# Solution key: Maxwellian rate coefficient of the Thomson ionisation law

## Question

An argon process plasma has Maxwellian electrons at $T$ = 3 eV. The target is represented by a model atom with one bound electron in one level. Its ionisation energy is an assumed parameter, $U$ = 16 eV, so the numerical rates below are those of the model.

1. Derive the ionisation cross-section from binary Coulomb collisions.
2. Average it over the Maxwellian and obtain a closed form.
3. Evaluate the rate coefficient and check it by integrating over speed.
4. Find the limit for $U\gg T$ and bound its error.
5. Find the mean energy of the electrons that ionise.
6. Compare the one-level model with an atom that has several levels.

**Conventions.** $T$ is the electron temperature in energy units, $m$ the electron mass, and $E=mv^2/2$ the energy of the incident electron. Further,

$$C=\frac{e^2}{4\pi\varepsilon_0},\qquad A=\pi C^2,\qquad x=\frac{U}{T},\qquad \bar v=\sqrt{\frac{8T}{\pi m}},\qquad E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt .$$

**Premises.** The atom is at rest. During the collision its electron is treated as free and at rest, and the two electrons follow classical, non-relativistic mechanics as distinguishable particles. Ionisation occurs when the energy $W$ transferred to the bound electron is at least $U$.

## 1. Cross-section of the one-level model

For two equal masses, the energy in the centre-of-mass frame is $E/2$. Let $\theta$ be the deflection angle in that frame. After the collision the struck electron has the laboratory velocity components

$$\frac v2(1-\cos\theta),\qquad -\frac v2\sin\theta ,$$

along and across the incident direction. Its energy is therefore

$$W=\frac E4\left[(1-\cos\theta)^2+\sin^2\theta\right]=E\sin^2\frac\theta2 .$$

Rutherford's relation for the repulsive potential $C/r$ at impact parameter $b$ and centre-of-mass energy $E/2$ reads

$$\cot\frac\theta2=\frac{2(E/2)\,b}{C}=\frac{Eb}{C}.$$

With $\sin^2(\theta/2)=1/[1+\cot^2(\theta/2)]$ the transfer becomes

$$W(b)=\frac{E}{1+(Eb/C)^2}.$$

It falls from $E$ at $b=0$ towards zero at large $b$. For $E\ge U$ the condition $W\ge U$ thus selects a disk of radius $b_U$, where

$$b_U^2=\frac{C^2}{E^2}\left(\frac EU-1\right).$$

The area of the disk is the Thomson cross-section:

$$\boxed{\sigma(E)=\pi b_U^2=\frac AE\left(\frac1U-\frac1E\right)\quad(E\ge U),\qquad \sigma=0\quad(E<U).}$$

The same result follows from the differential form. Solving $W(b)=W$ for $b^2$ and differentiating gives

$$\frac{d\sigma}{dW}=-\pi\frac{d(b^2)}{dW}=\frac{A}{EW^2},$$

and integration from $W=U$ to $W=E$ returns $\sigma(E)$.

A non-zero threshold is needed for a finite result: for $U\to0$ at fixed $E$ the radius $b_U$ diverges. The threshold $U$ supplies the cut-off of the Coulomb collision.

Setting $d\sigma/dE=0$ gives $-1/(UE^2)+2/E^3=0$, hence a maximum at $E=2U$ with

$$\sigma_{\max}=\frac{A}{4U^2}.$$

For the model atom this is 0.00636 nm².

## 2. Maxwellian average

The normalised energy distribution is

$$F(E)\,dE=\frac{2}{\sqrt\pi}\,T^{-3/2}\sqrt E\,e^{-E/T}\,dE .$$

With $v=\sqrt{2E/m}$, the rate coefficient for any cross-section $\sigma(E)$ with a convergent average is

$$K=\int_0^\infty\sigma vF\,dE=\frac{\bar v}{T^2}\int_0^\infty\sigma(E)\,E\,e^{-E/T}\,dE .$$

In the Thomson case the factor $E$ cancels the $1/E$ in front of the bracket. With $t=E/T$,

$$K=\frac{\bar vA}{T^2}\int_x^\infty\left(\frac1x-\frac1t\right)e^{-t}\,dt .$$

The first term integrates to $e^{-x}/x$ and the second to $E_1(x)$. Therefore

$$\boxed{K=\bar v\,\frac{A}{T^2}\,g(x),\qquad g(x)=\frac{e^{-x}}x-E_1(x).}$$

This is the rate coefficient per bound electron. Since $g$ is a pure number and $A/T^2$ an area, $K$ has the unit m³/s.

## 3. Numbers

The steps for the model atom are:

| Quantity | Value |
|---|---|
| $x=U/T$ | 5.33 |
| $\bar v$ | 1.16 × 10⁶ m/s |
| $A/T^2$ | 0.724 nm² |
| $g(x)$ | 1.27 × 10⁻⁴ |
| $K$ | 1.07 × 10⁻¹⁶ m³/s |

For the check, the average is taken over speed instead of energy. With $s=v/\sqrt{2T/m}$ the speed distribution is $(4/\sqrt\pi)\,s^2e^{-s^2}ds$, and

$$K=\sqrt{\frac{2T}{m}}\,\frac{A}{T^2}\int_{\sqrt x}^{\infty}\frac{4}{\sqrt\pi}\,s^3e^{-s^2}\,\frac1{s^2}\left(\frac1x-\frac1{s^2}\right)ds .$$

Numerical integration gives 1.07 × 10⁻¹⁶ m³/s, in agreement with the closed form.

## 4. Limit of a high threshold

Integration by parts turns the difference in $g$ into a single positive integral:

$$g(x)=\int_x^\infty\frac{e^{-t}}{t^2}\,dt .$$

Substitute $t=x+z$ and take out the value of the integrand at threshold:

$$g(x)=\frac{e^{-x}}{x^2}\,r(x),\qquad r(x)=\int_0^\infty\frac{e^{-z}}{(1+z/x)^2}\,dz .$$

Because $T^2x^2=U^2$, the rate coefficient separates into

$$K=K_\infty\,r(x),\qquad K_\infty=\bar v\,\frac{A}{U^2}\,e^{-x}.$$

For $z>0$ the convex function $(1+z/x)^{-2}$ lies above its tangent $1-2z/x$ and below 1. Integration with the weight $e^{-z}$ gives, for every $x>0$,

$$\boxed{1-\frac2x<\frac{K}{K_\infty}<1 .}$$

Both bounds tend to 1 as $x\to\infty$, which proves $K/K_\infty\to1$. The integrand of $r$ also grows with $x$, so the ratio rises steadily towards 1.

The ratio $K/K_\infty$ closes in on its lower bound well before it comes equally near to 1. It is plotted with both bounds against $x=U/T$, the only parameter on which it depends. The vertical line marks the model atom at $T$ = 3 eV, where the ratio is 0.751.

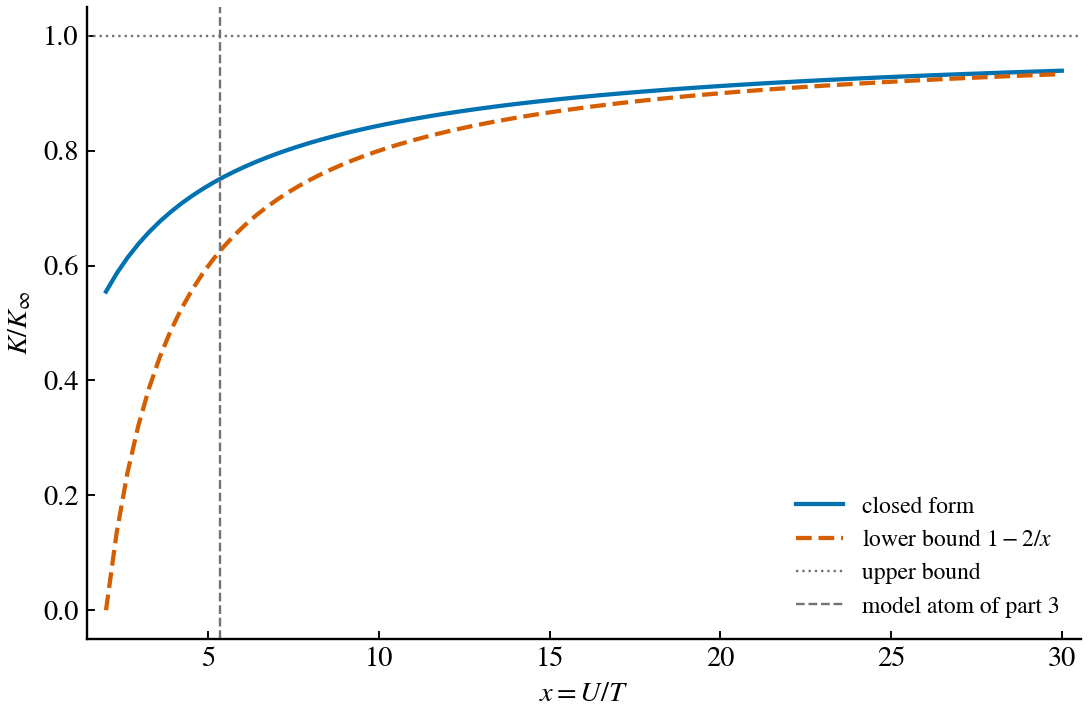

The table keeps $U$ fixed and varies the temperature.

| $T$ (eV) | $x$ | $1-2/x$ | $K/K_\infty$ | $K$ (m³/s) | $K_\infty$ (m³/s) |
|---|---|---|---|---|---|
| 2 | 8 | 0.750 | 0.814 | 6.58 × 10⁻¹⁸ | 8.08 × 10⁻¹⁸ |
| 3 | 5.33 | 0.625 | 0.751 | 1.07 × 10⁻¹⁶ | 1.42 × 10⁻¹⁶ |
| 6 | 2.67 | 0.250 | 0.617 | 1.79 × 10⁻¹⁵ | 2.90 × 10⁻¹⁵ |

At 3 eV the limiting form exceeds the closed form by 33.2 percent.

## 5. Which electrons ionise

Weight each incident energy by its contribution to the rate. The mean energy of the ionising electrons is

$$\langle E\rangle_{\rm ion}=T\,\frac{\displaystyle\int_x^\infty t\left(\frac1x-\frac1t\right)e^{-t}dt}{\displaystyle\int_x^\infty\left(\frac1x-\frac1t\right)e^{-t}dt}.$$

The numerator is $(x+1)e^{-x}/x-e^{-x}=e^{-x}/x$, and the denominator is $g(x)$. Hence

$$\langle E\rangle_{\rm ion}=\frac{T\,e^{-x}}{x\,g(x)}=\frac{U}{r(x)},\qquad\text{so}\qquad \boxed{\frac{K_\infty}{K}=\frac{\langle E\rangle_{\rm ion}}{U}.}$$

The factor by which the limiting form overestimates the rate is the mean ionising energy measured in units of the threshold. The limit $x\to\infty$ is therefore the one in which this mean energy approaches the threshold.

For the model atom $\langle E\rangle_{\rm ion}$ = 21.3 eV. This lies 5.31 eV above the threshold and below the energy $2U$ = 32 eV of the cross-section maximum.

## 6. Comparison with several levels

Let an atom have $N_j$ electrons with ionisation energy $U_j$. Assume that each electron is struck separately and that the cross-sections add. The average in part 2 is linear in $\sigma$, so

$$K_{\rm tot}=\bar v\,\frac{A}{T^2}\sum_jN_j\,g\!\left(\frac{U_j}{T}\right).$$

The one-level model is the term with $N_1=1$ and $U_1=U$. It contains the complete dependence of each term on $U_j$ and $T$; further levels add terms of the same form.

As a numerical comparison, take an atom with two levels. The assumed occupations are $N_1$ = 6 at $U_1=U$ and $N_2$ = 2 at an assumed $U_2$ = 30 eV. At $T$ = 3 eV:

| Quantity | Value |
|---|---|
| $N_1K(U_1)$ | 6.414 × 10⁻¹⁶ m³/s |
| $N_2K(U_2)$ | 6.43 × 10⁻¹⁹ m³/s |
| $K_{\rm tot}$ | 6.420 × 10⁻¹⁶ m³/s |
| Share of the deeper level | 0.100 percent |
| $(N_1+N_2)K(U_1)$ | 8.552 × 10⁻¹⁶ m³/s |

The last row assigns the lower threshold to all electrons. It exceeds $K_{\rm tot}$ because $g'(x)=-e^{-x}/x^2<0$: at fixed temperature, a deeper level has a smaller rate per electron. The factor in front of the one-electron result is thus the number of electrons that share the threshold $U$, and every other level enters with its own $g(U_j/T)$.